# Z = 80: does a 3% larger neutron radius matter?

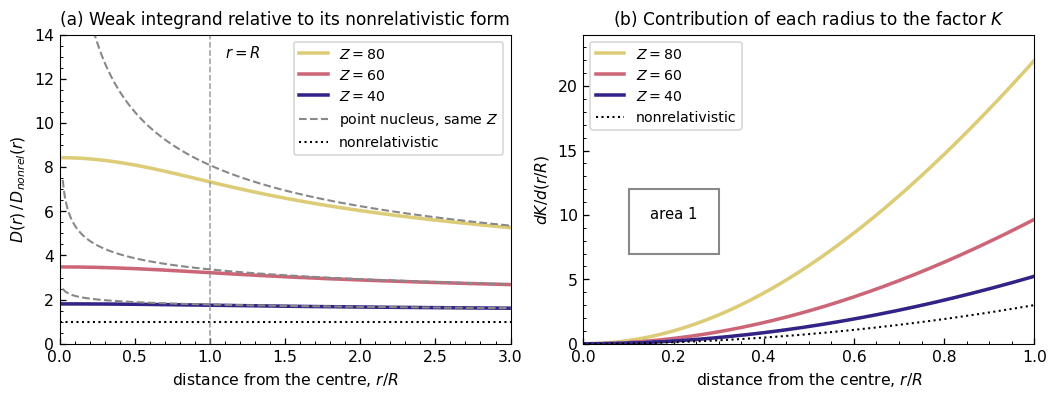

Dear Nilufar,

Keep the uniform sphere for the neutrons. Stretching their distribution by 3% lowers your weak matrix element by only about half a percent. You can get that from the yellow curves.

The matrix element measures how strongly the weak force of the nucleus mixes an electron's $s_{1/2}$ and $p_{1/2}$ states. The force acts only where there is weak charge, and nearly all of that sits on the neutrons. $D(r)$ is the combination of the two states' radial functions that enters at distance $r$ from the centre, and $R$ is the nuclear radius. Without relativity, each bit of weak charge in the nucleus would count equally. Panel (a) shows the factor by which relativity multiplies its contribution. The factor $K$ in your matrix element is therefore the average of the solid curve over the weak charge.

**First, the size of $K$.** For a uniform sphere, a shell's share of the charge grows as $r^2$. Panel (b) includes this weight, so $K$ is the area under its yellow curve. Read the height at the left end, the middle and the right end, and use Simpson's rule:

$$K\approx\frac{\text{left}+4\times\text{middle}+\text{right}}{6}.$$

You should get about 7.7. The box marked "area 1" gives you a rough check by eye.

**Now the stretch.** Leave the protons, and so the electric field, as they are. A bit of weak charge at $r$ moves out to $1.03\,r$, which is a step of at most 0.03 on the horizontal axis of panel (a). To see what that costs, read the solid yellow curve at $r/R=0.5$ and at 1.5. The drop between them, over one unit of $r/R$, gives a slope of about $-1.5$ near the surface. So the outermost charge loses

$$0.03\times1.5\approx0.045,$$

or 0.6% of 7.7. Charge deeper inside loses less, because it moves a shorter distance and the curve flattens towards the centre. Most of a sphere's volume lies far out, though, so the average loss stays close to this limit: about half a percent.

You can test a much cruder change, too. Put all the weak charge in a thin shell at $r=R$. Then $K$ is simply the height at which the yellow curve crosses the vertical line, and even that is only about 5% below the uniform-sphere value.

**Where you do need care is the electric charge.** The top dashed curve is for the same $Z$ with all the protons' charge at a point. At $r/R=0.5$ it is already about 30% above the yellow curve, and it keeps climbing towards the centre. If you multiply its heights by $3(r/R)^2$ and repeat the three-point sum, you get about 9.3, a fifth too high. In a real nucleus the charge is spread out, so the electric force on the electron fades to zero at the centre. That is why the yellow curve levels off there. Spreading the protons matters a great deal; shifting the neutrons slightly within the resulting smooth field hardly does.

The solid curves come from the Dirac equation for a weakly bound electron, with the nuclear charge uniform inside $R$. Terms of about 2% were neglected at $Z=80$, so your half percent is smaller than the uncertainty in $K$ itself. Screening by the inner electrons is a separate factor, and electron correlation also has to go in before you compare with an experiment. I'd spend the time there.

Best wishes,
Tomasz